# Appendix: Surface-stress shift of the ferroelectric transition temperature in spheres and wires

A surface under tension compresses the body it encloses, and electrostriction turns this compression into a shift of the transition temperature. The shift is derived here for a sphere and for a long wire polarised along its axis. In the wire, its sign depends on how the ends are loaded.

## 1. Premises and conventions

**Material.** The paraelectric phase is cubic. The axes 1, 2, 3 are the cube axes, and the polarisation $P$ is uniform and directed along axis 3. Polarisation along other directions is excluded by premise. The macroscopic electric field inside the body is zero, because free charges compensate the polarisation charge.

**Strain and stress.** Strains $\varepsilon_i$ and stresses $\sigma_i$ with $i=1,2,3$ are the normal components along the cube axes. Tensile stress is positive. Strains are small, and all areas and volumes refer to the undeformed body. Ambient pressure is set to zero.

**Electrostriction.** A stress-free crystal has the spontaneous strain $\varepsilon_i=q_iP^2$, with

$$q_1=q_2=Q_{12},\qquad q_3=Q_{11}.$$

**Landau coefficients.** At zero stress the free energy per volume, counted from the unpolarised state, is

$$L(P)=a_1P^2+a_{11}P^4+a_{111}P^6,\qquad a_1=\frac{T-T_0}{2\varepsilon_0C}.$$

For $T>T_0$ a small field $E=\partial L/\partial P\approx 2a_1P$ gives $P=\varepsilon_0\,\frac{C}{T-T_0}\,E$, so $C$ is the Curie constant in kelvin. The quantities $C$, $a_{11}$, $a_{111}$, $Q_{11}$, $Q_{12}$ and the elastic constants do not depend on temperature, stress or size.

**Surface.** The surface stress $\mu>0$ is an isotropic tension, a force per length. It is independent of strain, polarisation, temperature and radius. Stretching a surface element $dA$ therefore costs the energy $\mu\,(\text{trace of the surface strain})\,dA$. The surface has no other coupling to $P$.

## 2. A uniform load shifts the quadratic coefficient

Let $u_i=\varepsilon_i-q_iP^2$ be the elastic part of the strain. With the stiffness matrix $c_{ij}$ of the normal components, the free energy per volume is

$$F=L(P)+\tfrac12\sum_{ij}c_{ij}u_iu_j .$$

Shear strains are left out: in a cubic crystal they do not couple to the normal strains, $P$ along a cube axis does not generate them, and the loads below do not act on them. They vanish at the minimum.

Suppose that the surroundings and the surface add an energy per volume that is linear in the strain, $\sum_i t_i\varepsilon_i$, with constants $t_i$. The total is

$$\Phi=L(P)+\tfrac12\sum_{ij}c_{ij}u_iu_j+\sum_i t_i\left(u_i+q_iP^2\right).$$

At fixed $P$, the condition $\partial\Phi/\partial u_i=0$ reads $\sum_jc_{ij}u_j=-t_i$. The left side is $\partial F/\partial\varepsilon_i=\sigma_i$, hence

$$\sigma_i=-t_i .$$

This stationary point is a minimum, because the stiffness matrix of a stable crystal is positive definite. With the compliance matrix $s=c^{-1}$ one has $u_i=-\sum_js_{ij}t_j$. The elastic term then equals $+\tfrac12\sum s_{ij}t_it_j$, and the term $\sum t_iu_i$ equals $-\sum s_{ij}t_it_j$. Therefore

$$\Phi_{\min}(P)=L(P)-\tfrac12\sum_{ij}s_{ij}\sigma_i\sigma_j-P^2\sum_iq_i\sigma_i .$$

The second term does not contain $P$. The third changes the coefficient of $P^2$ from $a_1$ to

$$\alpha=a_1-Q_{11}\sigma_3-Q_{12}(\sigma_1+\sigma_2),$$

while $a_{11}$ and $a_{111}$ stay as they were.

## 3. From the coefficient to the transition temperature

Inserting $a_1$ gives $\alpha=(T-T_0')/(2\varepsilon_0C)$, with

$$T_0'=T_0+2\varepsilon_0C\left[Q_{11}\sigma_3+Q_{12}(\sigma_1+\sigma_2)\right].$$

**Continuous transition** ($a_{11}>0$, $a_{111}\ge0$). For $\alpha\ge0$ the lowest energy is at $P=0$. For $\alpha<0$ a small nonzero $P$ lowers the energy. Hence $T_c=T_0'$.

**Discontinuous transition** ($a_{11}<0$, $a_{111}>0$). The energy relative to $P=0$ is

$$P^2\left(\alpha+a_{11}P^2+a_{111}P^4\right).$$

The polarised and unpolarised states have equal energy when the bracket, as a quadratic in $P^2$, has a double zero. This requires

$$\alpha=\frac{a_{11}^2}{4a_{111}},\qquad P^2=-\frac{a_{11}}{2a_{111}}>0 .$$

For larger $\alpha$ the bracket is positive and $P=0$ is lowest; for smaller $\alpha$ the bracket is negative for some $P$. The transition temperature is therefore

$$T_c=T_0'+\frac{\varepsilon_0C\,a_{11}^2}{2a_{111}} .$$

The last term does not depend on stress. In both cases the shift relative to the stress-free bulk is

$$\Delta T=2\varepsilon_0C\left[Q_{11}\sigma_3+Q_{12}(\sigma_1+\sigma_2)\right].\tag{A}$$

It remains to find the stresses.

## 4. Sphere

Consider a sphere of radius $R$ under a uniform strain. On a surface element with unit normal $n$, the trace of the surface strain is the full trace minus the normal part:

$$\varepsilon_1(1-n_1^2)+\varepsilon_2(1-n_2^2)+\varepsilon_3(1-n_3^2).$$

Over the sphere each $n_i^2$ averages to $1/3$, because the three averages are equal and add up to 1. The surface energy divided by the volume is thus

$$\frac{4\pi R^2\,\mu\cdot\frac23(\varepsilon_1+\varepsilon_2+\varepsilon_3)}{\frac43\pi R^3}=\frac{2\mu}{R}(\varepsilon_1+\varepsilon_2+\varepsilon_3).$$

This is linear in the strain, as Section 2 requires, with $t_1=t_2=t_3=2\mu/R$. Hence

$$\sigma_1=\sigma_2=\sigma_3=-\frac{2\mu}{R},$$

which is a pressure $2\mu/R$. The uniform state is a true equilibrium: a constant stress has no divergence, the uniform strain is compatible, and the normal traction $-2\mu/R$ agrees with the Young–Laplace law at every surface point.

Equation (A) gives

$$\boxed{\Delta T_{\text{sphere}}=-\frac{4\varepsilon_0C\,(Q_{11}+2Q_{12})\,\mu}{R}}$$

The transition temperature falls if $Q_{11}+2Q_{12}>0$.

## 5. Axially polarised wire

The wire has radius $R$, a length much larger than $R$, and its axis along cube axis 3. The end faces carry no surface stress of their own. An external tensile traction $\tau$, a fixed force per undeformed area, may act on them.

On the lateral surface $n=(\cos\varphi,\sin\varphi,0)$, and the trace of the surface strain is

$$\varepsilon_1\sin^2\varphi+\varepsilon_2\cos^2\varphi+\varepsilon_3 .$$

Averaging over $\varphi$ gives $\tfrac12(\varepsilon_1+\varepsilon_2)+\varepsilon_3$. Per unit length the lateral area is $2\pi R$ and the volume is $\pi R^2$, so the surface energy per volume is

$$\frac{\mu}{R}(\varepsilon_1+\varepsilon_2)+\frac{2\mu}{R}\varepsilon_3 .$$

The end traction contributes the potential energy $-\tau\varepsilon_3$ per volume. Reading off the $t_i$ and using $\sigma_i=-t_i$,

$$\sigma_1=\sigma_2=-\frac{\mu}{R},\qquad \sigma_3=\tau-\frac{2\mu}{R}.$$

Both stresses satisfy the balance of forces. The lateral surface is curved in one direction, so the Young–Laplace law gives the radial stress $-\mu/R$. On a cross-section, the core force and the surface force together carry the external force:

$$\pi R^2\sigma_3+2\pi R\mu=\pi R^2\tau .$$

By Saint-Venant's principle the uniform state applies to the wire away from its ends.

Equation (A) now yields

$$\boxed{\Delta T_{\text{wire}}=-\frac{4\varepsilon_0C\,(Q_{11}+Q_{12})\,\mu}{R}+2\varepsilon_0C\,Q_{11}\tau}$$

Two end conditions follow.

**Free ends**, $\tau=0$. The surface compresses the wire along its axis with twice the radial stress, and

$$\Delta T_{\text{free}}=-\frac{4\varepsilon_0C\,(Q_{11}+Q_{12})\,\mu}{R}.$$

This is negative if $Q_{11}+Q_{12}>0$.

**Balanced ends**, $\tau=2\mu/R$. The external traction carries the axial force of the surface, so that $\sigma_3=0$ and the radial stress alone remains:

$$\Delta T_{\text{bal}}=-\frac{4\varepsilon_0C\,Q_{12}\,\mu}{R}.$$

This is positive if $Q_{12}<0$: radial compression then favours axial polarisation.

For $Q_{11}>0$ the shift rises linearly with $\tau$ and passes through zero at

$$\tau_0=\frac{2\mu}{R}\left(1+\frac{Q_{12}}{Q_{11}}\right).$$

The three special cases compare as follows.

| Body | $\sigma_1=\sigma_2$ | $\sigma_3$ | $\Delta T$ in units of $4\varepsilon_0C\mu/R$ |
|---|---|---|---|
| Sphere | $-2\mu/R$ | $-2\mu/R$ | $-(Q_{11}+2Q_{12})$ |
| Wire, free ends | $-\mu/R$ | $-2\mu/R$ | $-(Q_{11}+Q_{12})$ |
| Wire, balanced ends | $-\mu/R$ | $0$ | $-Q_{12}$ |

## 6. Numerical illustration: a nanorod in an alumina pore

The system is a model ferroelectric rod of the Pb(Zr,Ti)O$_3$ kind, standing in a pore of an alumina template. A gap is assumed between the rod and the pore wall, so the alumina exerts no lateral traction. Short-circuited electrodes at the ends are assumed to keep the internal field at zero and to transmit no force other than $\tau$. The rod is long compared with its radius and meets the premises of Section 1.

The radius is $R$ = 20 nm. The material parameters are assumed:

- surface stress $\mu$ = 1 N/m
- Curie constant $C$ = 2 × 10⁵ K
- electrostriction $Q_{11}$ = 0.08 m⁴/C² and $Q_{12}$ = −0.03 m⁴/C²

The radial stress is $-\mu/R$ = −50.0 MPa. With free ends the axial stress is $-2\mu/R$ = −100 MPa. The common prefactor is

$4\varepsilon_0C\mu/R$ = 354 K C²/m⁴.

For free ends, multiplication by $-(Q_{11}+Q_{12})$ gives

$\Delta T_{\text{free}}$ = −17.7 K.

For balanced ends, with a tensile traction $\tau$ = 100 MPa, multiplication by $-Q_{12}$ gives

$\Delta T_{\text{bal}}$ = 10.6 K.

The shift changes sign at $\tau_0$ = 62.5 MPa. In this model rod, the same surface stress thus lowers the transition temperature when the ends are free and raises it when an external traction balances the axial surface force.

The plot below shows the shift against the radius for the wire with free ends, the wire with balanced ends ($\tau=2\mu/R$ at each radius) and a sphere of the same material, with $\mu$ = 1 N/m, $C$ = 2 × 10⁵ K, $Q_{11}$ = 0.08 m⁴/C² and $Q_{12}$ = −0.03 m⁴/C² held fixed. The two wire curves lie on opposite sides of zero at every radius, and the sphere lies between zero and the wire with free ends. All three shifts shrink as $1/R$ towards the stress-free bulk.

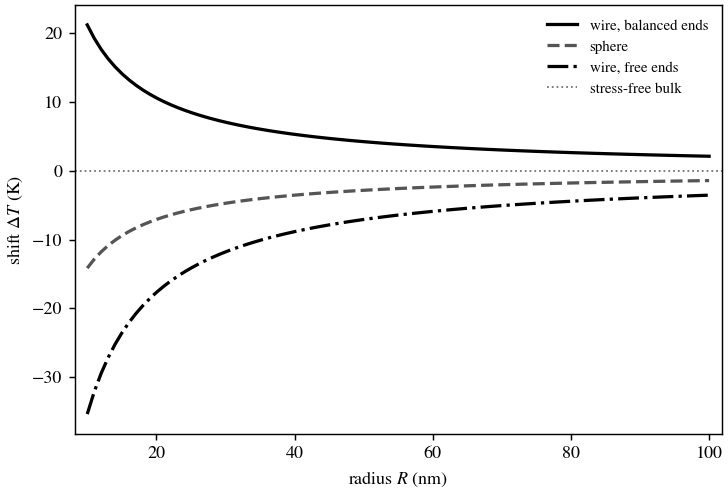

